# How much hotter than the wafer must the heater be for polysilicon at 920 K and 20 kPa?

I am working through a model of a cold-wall, single-wafer polysilicon reactor. The wafer lies face up above a heated susceptor, with a thin gas-filled gap between them. A cooled lid faces the wafer from above. I want the wafer itself, not the susceptor, to be at the deposition temperature.

**Operating conditions**

- wafer temperature $T_w=920\ \mathrm{K}$, pressure $p=20\ \mathrm{kPa}$
- lid temperature $T_c=350\ \mathrm{K}$
- reference temperature of the gas above the wafer $T_g=450\ \mathrm{K}$
- gap height $d=0.2\ \mathrm{mm}$

**Assumed parameters of the model**

- thermal conductivity of the gas in the gap $k=0.2\ \mathrm{W\,m^{-1}K^{-1}}$, independent of pressure
- collision diameter of the gas molecules $d_m=0.3\ \mathrm{nm}$
- temperature-jump distance at each solid face $g=\beta\ell$, with $\ell$ the mean free path and $\beta=2$
- emissivities: wafer $\varepsilon_w=0.7$ on both faces, susceptor $\varepsilon_s=0.8$, lid $\varepsilon_c=0.6$
- heat transfer coefficient from the wafer's top face to the gas $h_\text{top}=25\ \mathrm{W\,m^{-2}K^{-1}}$
- activation energy of the deposition rate $E_a=1.6\ \mathrm{eV}$, with a constant prefactor

**Questions**

1. How far below the susceptor temperature $T_s$ does the wafer lie, and what must $T_s$ be?
2. How much does linearising the radiation across the gap change the answer?
3. Suppose the gap is 0.3 mm instead, with $T_s$ left at the value from question 2 and all other conditions unchanged. What happens to the wafer temperature and the deposition rate?

---

## Answer

The offset follows from one energy balance: the heat that crosses the gap into the wafer equals the heat that leaves its top face. With your data the wafer lies 28.5 K below the susceptor, so the susceptor must be at 948.5 K.

### Premises

The state is steady and one-dimensional, so heat flow through the wafer's edge and along the wafer is left out. The wafer has one temperature through its thickness. All solid faces are opaque, grey and diffuse, and each facing pair is treated as wide parallel plates. The gas is transparent to radiation and does not flow in the gap. The heat of the deposition reaction is set to zero. Heat fluxes are per unit wafer area and count as positive upwards.

### Step 1: radiation between two facing plates

Let plate 1 emit $\varepsilon_1\sigma T_1^4$ and reflect the fraction $1-\varepsilon_1$ of what reaches it, and likewise for plate 2. The total fluxes $J_1$ and $J_2$ leaving the plates obey

$$J_1=\varepsilon_1\sigma T_1^4+(1-\varepsilon_1)J_2,\qquad J_2=\varepsilon_2\sigma T_2^4+(1-\varepsilon_2)J_1 .$$

Solving the pair and subtracting gives the net flux from 1 to 2:

$$J_1-J_2=\varepsilon_{12}\,\sigma\,(T_1^4-T_2^4),\qquad \varepsilon_{12}=\frac{1}{1/\varepsilon_1+1/\varepsilon_2-1}.$$

This is needed twice. For the gap, between susceptor and wafer,

$$\varepsilon_\text{gap}=\frac{1}{1/0.8+1/0.7-1}=0.596.$$

For the space between wafer and lid,

$$\varepsilon=\frac{1}{1/0.7+1/0.6-1}=0.477.$$

### Step 2: conduction through the gas in the gap

Pressure enters here. For a hard-sphere gas the mean free path is

$$\ell=\frac{k_BT}{\sqrt2\,\pi d_m^2\,p}.$$

I evaluate it at $T=T_w$, which gives $\ell=1.59\ \mathrm{\mu m}$ and a jump distance $g=\beta\ell=3.18\ \mathrm{\mu m}$.

The gas next to the susceptor has a temperature $T_1$ below $T_s$, and the gas next to the wafer has a temperature $T_2$ above $T_w$. For a conductive flux $q_k$,

$$T_s-T_1=\frac{g\,q_k}{k},\qquad T_1-T_2=\frac{d\,q_k}{k},\qquad T_2-T_w=\frac{g\,q_k}{k}.$$

Adding the three equations gives

$$q_k=h_\text{gap}(T_s-T_w),\qquad h_\text{gap}=\frac{k}{d+2g}.$$

The two jumps therefore act like an extra gas layer of thickness $2g=6.35\ \mathrm{\mu m}$. Numerically,

$$h_\text{gap}=\frac{0.2\ \mathrm{W\,m^{-1}K^{-1}}}{206.4\times10^{-6}\ \mathrm{m}}=969.2\ \mathrm{W\,m^{-2}K^{-1}}.$$

### Step 3: the energy balance of the wafer

Heat arrives by conduction and radiation across the gap. It leaves by radiation to the lid and by convection to the gas above:

$$h_\text{gap}(T_s-T_w)+\varepsilon_\text{gap}\sigma(T_s^4-T_w^4)=\underbrace{\varepsilon\sigma(T_w^4-T_c^4)+h_\text{top}(T_w-T_g)}_{q}.\tag{A}$$

Write $\Delta=T_s-T_w$ and expand the radiation term in the gap about the wafer temperature:

$$T_s^4-T_w^4=4T_w^3\Delta+6T_w^2\Delta^2+4T_w\Delta^3+\Delta^4 .$$

Keeping the first term defines the linearised radiative exchange coefficient $h_\text{rad}=4\varepsilon_\text{gap}\sigma T_w^3$. The balance then becomes $(h_\text{gap}+h_\text{rad})\Delta=q$, so

$$\boxed{T_s-T_w=\frac{\varepsilon\sigma(T_w^4-T_c^4)+h_\text{top}(T_w-T_g)}{h_\text{gap}+h_\text{rad}}}\tag{B}$$

The radiation to the lid keeps its fourth powers. The expansion in $\Delta$ concerns the gap term alone.

### Step 4: numbers for question 1

The radiative loss to the lid is

$$\varepsilon\sigma(T_w^4-T_c^4)=18.98\ \mathrm{kW\,m^{-2}}.$$

The convective loss is

$$25\ \mathrm{W\,m^{-2}K^{-1}}\times(920-450)\ \mathrm{K}=11.75\ \mathrm{kW\,m^{-2}}.$$

Their sum is $q=30.73\ \mathrm{kW\,m^{-2}}$. The radiative coefficient of the gap is

$$h_\text{rad}=4\varepsilon_\text{gap}\sigma T_w^3=105.2\ \mathrm{W\,m^{-2}K^{-1}}.$$

Equation (B) then gives

$$\Delta_1=\frac{30.73\times10^3\ \mathrm{W\,m^{-2}}}{(969.2+105.2)\ \mathrm{W\,m^{-2}K^{-1}}}=28.60\ \mathrm{K}.$$

The linearised estimate of the susceptor temperature is thus $T_s=948.6\ \mathrm{K}$.

### Step 5: the cost of linearising (question 2)

For $\Delta>0$ all the dropped terms are positive. The full balance (A) therefore carries more heat at a given $\Delta$ than the linear one, and its solution must lie below $\Delta_1$.

The first correction comes from the quadratic term. Since $6\varepsilon_\text{gap}\sigma T_w^2=3h_\text{rad}/(2T_w)$, the balance to second order reads

$$(h_\text{gap}+h_\text{rad})\Delta+\frac{3h_\text{rad}}{2T_w}\Delta^2=q .$$

Replacing $\Delta^2$ by $\Delta_1^2$ in the small term gives

$$\Delta\approx\Delta_1\left[1-\frac{3}{2}\,\frac{h_\text{rad}}{h_\text{gap}+h_\text{rad}}\,\frac{\Delta_1}{T_w}\right]=28.47\ \mathrm{K}.$$

A numerical solution of (A) with all powers kept gives $\Delta=28.47\ \mathrm{K}$. Linearising thus raises the offset by 0.13 K. The setpoint from the full balance is

$$T_s=T_w+\Delta=948.5\ \mathrm{K}.$$

At this setpoint the heat flows are:

| Path | Flux in $\mathrm{kW\,m^{-2}}$ |
|---|---|
| Into the wafer, conduction across the gap | 27.59 |
| Into the wafer, radiation across the gap | 3.14 |
| Out of the wafer, radiation to the lid | 18.98 |
| Out of the wafer, convection to the gas | 11.75 |

The first two entries and the last two have the same sum, up to rounding.

### Step 6: a larger gap at the same setpoint (question 3)

Now $T_s$ is fixed and the wafer temperature is the unknown. With the jump distance kept at its earlier value, the new gap coefficient is

$$h'_\text{gap}=\frac{k}{d'+2g}=652.8\ \mathrm{W\,m^{-2}K^{-1}}.$$

At a trial wafer temperature $T$, the net heat flux into the wafer is

$$F(T)=h'_\text{gap}(T_s-T)+\varepsilon_\text{gap}\sigma(T_s^4-T^4)-\varepsilon\sigma(T^4-T_c^4)-h_\text{top}(T-T_g).$$

At the old temperature $T_w$, equation (A) cancels everything except the change in conduction:

$$F(T_w)=-(h_\text{gap}-h'_\text{gap})\Delta .$$

The slope there is

$$F'(T_w)=-(h'_\text{gap}+h_\text{rad}+h_\text{loss}),\qquad h_\text{loss}=4\varepsilon\sigma T_w^3+h_\text{top}.$$

The coefficient $h_\text{loss}=109.3\ \mathrm{W\,m^{-2}K^{-1}}$ states how fast the top-side loss falls as the wafer cools. One Newton step gives the temperature drop

$$\delta\approx\frac{(h_\text{gap}-h'_\text{gap})\,\Delta}{h'_\text{gap}+h_\text{rad}+h_\text{loss}}=10.38\ \mathrm{K}.$$

Leaving out $h_\text{loss}$, which means freezing the top-side loss at its old value, would give 11.88 K instead. The falling loss thus offsets part of the cooling.

The numerical root of $F(T)=0$ gives $\delta=10.42\ \mathrm{K}$. The wafer now sits at

$$T'_w=909.6\ \mathrm{K},$$

and its offset from the susceptor has grown to 38.9 K.

Step 6 is repeated in the plot for a range of gap heights $d'$, with the susceptor held at $T_s=948.5\ \mathrm{K}$ and the pressure at 20 kPa. The wafer cools further as the gap widens. The estimate with the top-side loss frozen overstates the drop, and does so increasingly at larger gaps.

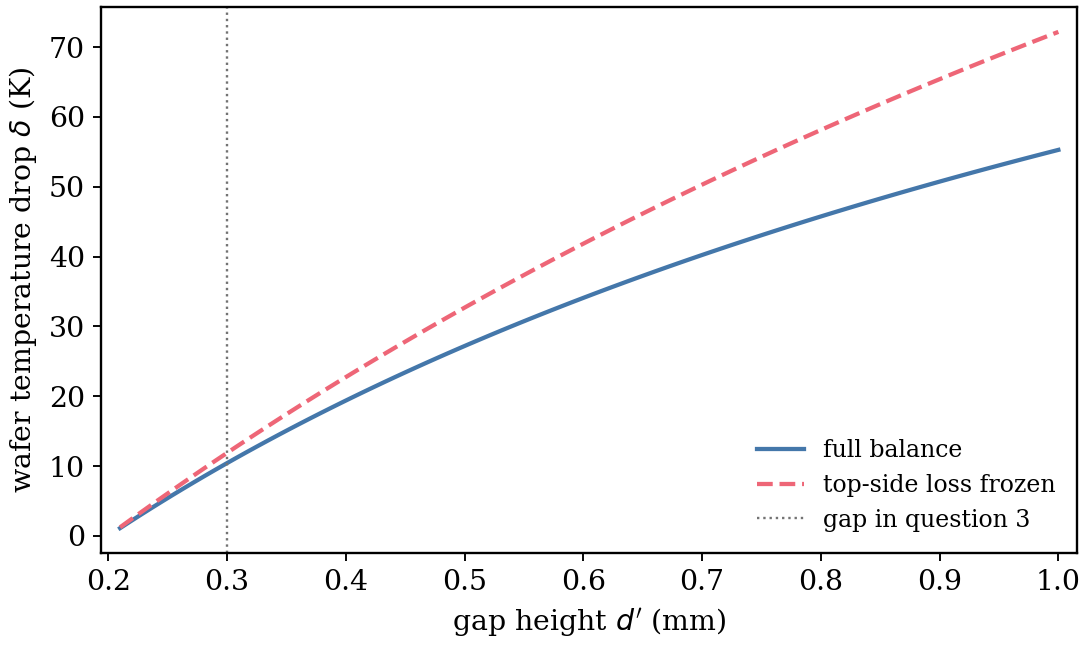

With the rate proportional to $\exp(-E_a/k_BT)$, the ratio of the new deposition rate to the old one is

$$\frac{r'}{r}=\exp\left[-\frac{E_a}{k_B}\left(\frac1{T'_w}-\frac1{T_w}\right)\right]=0.794.$$

### Results

1. Formula (B) puts the wafer 28.6 K below the susceptor.
2. Keeping all powers in the gap radiation changes this to 28.5 K, so the heater setpoint is 948.5 K for a wafer at 920 K.
3. With a gap of 0.3 mm at that setpoint, the wafer cools by 10.4 K and the deposition rate falls by 20.6 %.

These numbers belong to the model with the assumed parameters listed in the question.